\section{Depth of a charged dopant from the width of its surface potential}

\subsection{Premises and conventions}

A semiconductor fills the half space $z<0$ and vacuum fills $z>0$. A point charge $q$ sits at depth $d>0$, at the point $\rho=0$, $z=-d$, where $\rho$ is the distance from the $z$ axis. SI units are used, and $\varepsilon_0$ is the vacuum permittivity. The derivation rests on these premises.

\begin{enumerate}
\item The semiconductor is a uniform, isotropic, linear dielectric with static relative permittivity $\varepsilon_r>1$. For silicon the isotropy follows from the cubic symmetry of the crystal, which makes the dielectric tensor a scalar.
\item The charge is unscreened: no mobile carriers or other localised charges respond to it.
\item The surface is a plane without free charge. Its hydrogen termination is represented by this ideal plane.
\item The potential $\varphi$ is that of the sample without the probe. Far from the charge, $\varphi$ falls at least as fast as $1/r$ and its gradient at least as fast as $1/r^2$, where $r$ is the distance from the origin.
\end{enumerate}

The quantity sought is the full width at half maximum $w$ of $|\varphi|$ along a straight line on the surface that passes directly above the charge. Unless another reference is stated, heights are measured from the value of the potential at infinite distance, which is zero.

\subsection{The boundary-value problem}

Away from the charge, Gauss's law in a uniform dielectric gives Laplace's equation,
\begin{equation}
\nabla^2\varphi=0 .
\label{eq:laplace}
\end{equation}
Near the charge, $\varphi$ differs from $q/(4\pi\varepsilon_0\varepsilon_r R_-)$ by a smooth function, where $R_-$ is the distance to the charge. At the surface the potential is continuous. Since the surface carries no free charge, the normal component of the displacement is continuous as well:
\begin{equation}
\varphi(\rho,0^-)=\varphi(\rho,0^+),\qquad
\varepsilon_r\left.\frac{\partial\varphi}{\partial z}\right|_{0^-}
=\left.\frac{\partial\varphi}{\partial z}\right|_{0^+}.
\label{eq:bc}
\end{equation}

These conditions admit one solution at most. Let $u$ be the difference of two solutions. The singular parts at the charge cancel, so $u$ is smooth there and obeys Laplace's equation in each half space. Let $\varepsilon$ equal $\varepsilon_r$ for $z<0$ and 1 for $z>0$. Green's first identity is applied to the two halves of a ball of radius $r$ centred on the origin. The contributions from the two sides of the surface cancel by Eq.~\eqref{eq:bc}, which leaves
\begin{equation}
\int_{\rm ball}\varepsilon\,|\nabla u|^2\,dV
=\oint_{\rm sphere}\varepsilon\,u\,\frac{\partial u}{\partial r}\,dS .
\end{equation}
On the sphere the integrand is bounded by a constant times $1/r^3$, while the area grows as $r^2$. The right side therefore tends to zero as $r\to\infty$. The left side is non-negative and cannot decrease with $r$, so it vanishes for every $r$. Hence $u$ is constant, and its decay at infinity makes the constant zero. A function that meets all the conditions is thus the potential.

\subsection{Solution by image charges}

Define the distances from the charge and from its mirror point $z=+d$:
\begin{equation}
R_-=\sqrt{\rho^2+(z+d)^2},\qquad
R_+=\sqrt{\rho^2+(z-d)^2}.
\end{equation}
Both $1/R_-$ and $1/R_+$ satisfy Laplace's equation away from their singular points. In the semiconductor a term singular at the mirror point is allowed, because that point lies in the vacuum. In the vacuum a term singular at the donor position is allowed for the corresponding reason. This suggests the trial form
\begin{equation}
\varphi=
\begin{cases}
\displaystyle\frac{1}{4\pi\varepsilon_0\varepsilon_r}
\left(\frac{q}{R_-}+\frac{q'}{R_+}\right), & z<0,\\
\displaystyle\frac{1}{4\pi\varepsilon_0}\,\frac{q''}{R_-}, & z>0,
\end{cases}
\label{eq:trial}
\end{equation}
with two constants $q'$ and $q''$ to be found. It has the required singularity at the charge and the required decay.

At $z=0$ both distances equal $R=\sqrt{\rho^2+d^2}$. Continuity of the potential gives
\begin{equation}
q+q'=\varepsilon_r q'' .
\label{eq:c1}
\end{equation}
The normal derivatives at the surface are
\begin{equation}
\left.\frac{\partial}{\partial z}\frac{1}{R_-}\right|_{0}=-\frac{d}{R^3},
\qquad
\left.\frac{\partial}{\partial z}\frac{1}{R_+}\right|_{0}=+\frac{d}{R^3}.
\end{equation}
Inserted in the second condition of Eq.~\eqref{eq:bc}, they give
\begin{equation}
q-q'=q'' .
\label{eq:c2}
\end{equation}
The factor $d/R^3$ has cancelled, so the condition holds at every $\rho$ with the same constants. Adding Eqs.~\eqref{eq:c1} and \eqref{eq:c2} gives $2q=(\varepsilon_r+1)q''$, and therefore
\begin{equation}
q''=\frac{2q}{\varepsilon_r+1},\qquad
q'=\frac{\varepsilon_r-1}{\varepsilon_r+1}\,q .
\label{eq:images}
\end{equation}
All conditions are met, and by uniqueness Eq.~\eqref{eq:trial} is the potential. Its value on the surface is
\begin{equation}
\boxed{\;
\varphi_s(\rho)=\frac{q}{2\pi\varepsilon_0(\varepsilon_r+1)}\,
\frac{1}{\sqrt{\rho^2+d^2}}\; }
\label{eq:surface}
\end{equation}

\subsection{Check by summing the bound charge}

The amplitude can be recovered from Coulomb's law in vacuum, provided that all charge, free and bound, is counted. The polarisation is $\mathbf P=\varepsilon_0(\varepsilon_r-1)\mathbf E$. Around the donor it leaves the total point charge $q/\varepsilon_r$. Elsewhere in the uniform dielectric $\nabla\cdot\mathbf P=0$, so the remaining bound charge lies on the surface. With the outward normal along $+z$, its density is
\begin{equation}
\sigma_b=P_z(0^-)
=\frac{\varepsilon_r-1}{\varepsilon_r(\varepsilon_r+1)}\,
\frac{q\,d}{2\pi(\rho^2+d^2)^{3/2}} .
\label{eq:sigma}
\end{equation}
At the surface point above the donor, the two contributions add to
\begin{equation}
\varphi_s(0)=\frac{1}{4\pi\varepsilon_0}
\left[\frac{q}{\varepsilon_r d}
+\int_0^\infty\frac{\sigma_b}{\rho}\,2\pi\rho\,d\rho\right].
\end{equation}
The integral needed is
\begin{equation}
\int_0^\infty\frac{d\rho}{(\rho^2+d^2)^{3/2}}
=\left[\frac{\rho}{d^2\sqrt{\rho^2+d^2}}\right]_0^\infty
=\frac{1}{d^2}.
\end{equation}
The bracket then becomes
\begin{equation}
\frac{q}{\varepsilon_r d}
\left(1+\frac{\varepsilon_r-1}{\varepsilon_r+1}\right)
=\frac{2q}{(\varepsilon_r+1)d},
\end{equation}
in agreement with Eq.~\eqref{eq:surface} at $\rho=0$.

\subsection{From width to depth}

Division of Eq.~\eqref{eq:surface} by its value at the centre removes both the charge and the permittivity:
\begin{equation}
\frac{\varphi_s(\rho)}{\varphi_s(0)}=\frac{d}{\sqrt{\rho^2+d^2}} .
\label{eq:shape}
\end{equation}
This ratio decreases strictly from 1 to 0 as $\rho$ grows, so it takes the value $1/2$ at one radius $\rho_{1/2}$. There
\begin{equation}
\sqrt{\rho_{1/2}^2+d^2}=2d
\quad\Longrightarrow\quad
\rho_{1/2}=\sqrt3\,d .
\end{equation}
The line above the donor crosses half height at $+\rho_{1/2}$ and $-\rho_{1/2}$. Thus
\begin{equation}
\boxed{\;w=2\sqrt3\,d,\qquad d=\frac{w}{2\sqrt3}\;}
\label{eq:width}
\end{equation}
The relation is linear, so an uncertainty $\delta w$ in the width gives $\delta d=\delta w/(2\sqrt3)$. The permittivity sets the height of the profile and leaves its width unchanged.

Once the width has fixed the depth, the height fixes the charge. Equations~\eqref{eq:surface} and \eqref{eq:width} combine to
\begin{equation}
q=2\pi\varepsilon_0(\varepsilon_r+1)\,d\,\varphi_s(0)
=\frac{\pi\varepsilon_0(\varepsilon_r+1)}{\sqrt3}\,w\,\varphi_s(0).
\label{eq:charge}
\end{equation}
Here the permittivity is needed.

\subsection{Height of the measuring plane and displacement of the line}

Suppose that the potential is known at height $h\ge0$ above the surface, along a straight line whose horizontal distance from the donor axis is $b$. Let $x$ be the coordinate along the line, with $x=0$ at the point nearest the axis. The vacuum part of Eq.~\eqref{eq:trial} gives
\begin{equation}
\varphi(x)=\frac{q}{2\pi\varepsilon_0(\varepsilon_r+1)}\,
\frac{1}{\sqrt{x^2+b^2+(d+h)^2}} .
\end{equation}
This has the form of Eq.~\eqref{eq:surface} with $d$ replaced by $\sqrt{b^2+(d+h)^2}$. The width therefore obeys
\begin{equation}
\frac{w}{2\sqrt3}=\sqrt{b^2+(d+h)^2}\;\ge\; d .
\label{eq:offset}
\end{equation}
If $b$ and $h$ are unknown, the width gives an upper bound on the depth. If they are known, solving Eq.~\eqref{eq:offset} gives $d=\sqrt{w^2/12-b^2}-h$.

\subsection{Zero of potential set at a finite distance}

Half height has a meaning once the zero is fixed. Return to the surface line through the centre, and let the zero be set at radius $L$ instead of at infinity. The recorded profile is $\varphi_s(\rho)-\varphi_s(L)$. Its half height occurs at a radius $a=w_L/2<L$, where $w_L$ denotes the recorded width. The condition is
\begin{equation}
\varphi_s(a)=\frac{\varphi_s(0)+\varphi_s(L)}{2},
\end{equation}
or, after the common prefactor is removed,
\begin{equation}
\frac{2}{\sqrt{a^2+d^2}}=\frac1d+\frac1{\sqrt{L^2+d^2}} .
\label{eq:finite}
\end{equation}
With $s=d/\sqrt{L^2+d^2}$ this gives $\sqrt{a^2+d^2}=2d/(1+s)$, hence
\begin{equation}
w_L=2d\sqrt{\frac{4}{(1+s)^2}-1} .
\label{eq:wL}
\end{equation}
Since $0<s<1$, the recorded width is smaller than $2\sqrt3\,d$. It approaches that value as $L\to\infty$, where $s\to0$. Using Eq.~\eqref{eq:width} with $w_L$ in place of $w$ would therefore make the donor appear too shallow.

The correct depth follows from Eq.~\eqref{eq:finite} for given $a$ and $L$. Put $t=d/a$ and $\lambda=L/a>1$. Multiplication by $d$ turns the condition into $g(t)=1$, with
\begin{equation}
g(t)=\frac{2t}{\sqrt{1+t^2}}-\frac{t}{\sqrt{\lambda^2+t^2}} .
\label{eq:g}
\end{equation}
This function starts at $g(0)=0$ and tends to 1 as $t\to\infty$. Its derivative is
\begin{equation}
g'(t)=\frac{2}{(1+t^2)^{3/2}}
-\frac{\lambda^2}{(\lambda^2+t^2)^{3/2}} .
\end{equation}
Comparing the two positive terms after raising them to the power $2/3$ shows that $g'(t)>0$ when
\begin{equation}
\left(\lambda^{4/3}-2^{2/3}\right)t^2
<2^{2/3}\lambda^2-\lambda^{4/3}.
\end{equation}
The right side is positive because $\lambda>1$. Two cases follow.

If $\lambda\le\sqrt2$, the left side is never positive. Then $g$ rises throughout towards its limit 1 and does not reach it, so no finite depth fits the reading. If $\lambda>\sqrt2$, $g$ rises to a single maximum and then falls towards 1. It exceeds 1 on the whole falling branch and crosses 1 once on the rising branch. A reading with $w_L<\sqrt2\,L$ thus determines one depth, and a reading with $w_L\ge\sqrt2\,L$ contradicts the premises.

\subsection{A measure that needs no zero}

An additive constant drops out of the slope. From Eq.~\eqref{eq:surface}, the magnitude of the slope is proportional to $\rho/(\rho^2+d^2)^{3/2}$, and
\begin{equation}
\frac{d}{d\rho}\,\frac{\rho}{(\rho^2+d^2)^{3/2}}
=\frac{d^2-2\rho^2}{(\rho^2+d^2)^{5/2}} .
\end{equation}
In the numerator $d$ is the depth. The expression changes from positive to negative at $\rho=d/\sqrt2$, so the profile is steepest there. The two steepest points on the line through the centre are separated by
\begin{equation}
\Delta=\sqrt2\,d .
\label{eq:steep}
\end{equation}
Under the same premises, the ratio $w/\Delta=\sqrt6$ tests the shape of a profile whose zero lies at infinity. It contains neither the depth nor the charge nor the permittivity.

\subsection{Illustration: an arsenic donor below hydrogen-terminated Si(100)}

Consider a singly ionised arsenic donor, with $q=+e$, below a hydrogen-terminated Si(100) surface at 300 K. The premises above are taken to hold. A surface profile through its centre, with zero potential at infinity, has the given width $w=$ 6.0 nm and the given uncertainty $\delta w=$ 0.3 nm. Equation~\eqref{eq:width} yields
\begin{equation}
d=\frac{w}{2\sqrt3}=1.73\ \mathrm{nm},\qquad
\delta d=\frac{\delta w}{2\sqrt3}=0.0866\ \mathrm{nm}.
\end{equation}
No property of silicon has entered this depth beyond the premises on its dielectric response.

The height does require the permittivity. With the compiled static value $\varepsilon_r=$ 11.7 (Ioffe Institute), Eq.~\eqref{eq:surface} gives
\begin{equation}
\varphi_s(0)=\frac{e}{2\pi\varepsilon_0(\varepsilon_r+1)d}
=131\ \mathrm{mV}.
\end{equation}
At the half-height points, 3 nm from the centre, the potential is 65.5 mV. The electrostatic energy of an electron is $-e\varphi_s$, so the positive donor lowers it by 131 meV at the centre. The steepest points of the profile are 2.45 nm apart by Eq.~\eqref{eq:steep}.

Now let the same width be read from a profile whose zero was set at the given radius $L=$ 20 nm. The reading satisfies $w_L<\sqrt2\,L$, so one depth exists. The root of $g(t)=1$ is $t=$ 0.657, and the depth becomes
\begin{equation}
d=\frac{t\,w_L}{2}=1.97\ \mathrm{nm}.
\end{equation}
The finite reference distance thus changes the inferred depth by 0.239 nm, which exceeds the uncertainty $\delta d$ found above. For this reading the position of the zero must be included in the conversion from width to depth.

The depth inferred with the zero at radius $L$ is compared with the depth for a zero at infinity, as $L$ varies at the fixed recorded width $w_L=$ 6.0 nm. The first lies above the second over the whole range shown and approaches it as $L$ grows. The difference falls below the uncertainty $\delta d$ only when $L$ exceeds about 49 nm.

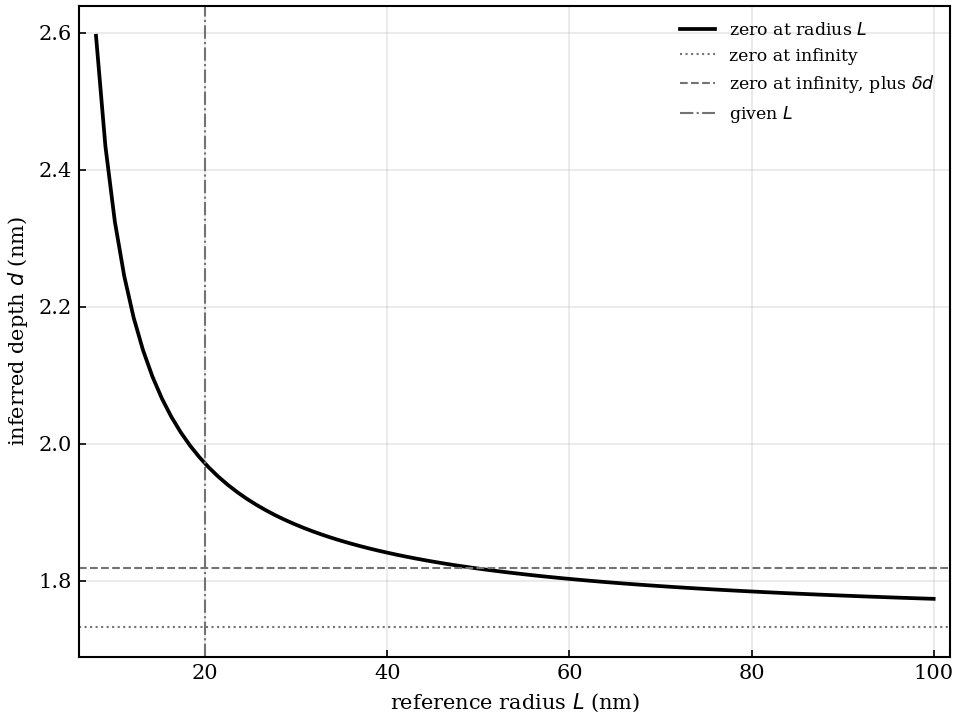

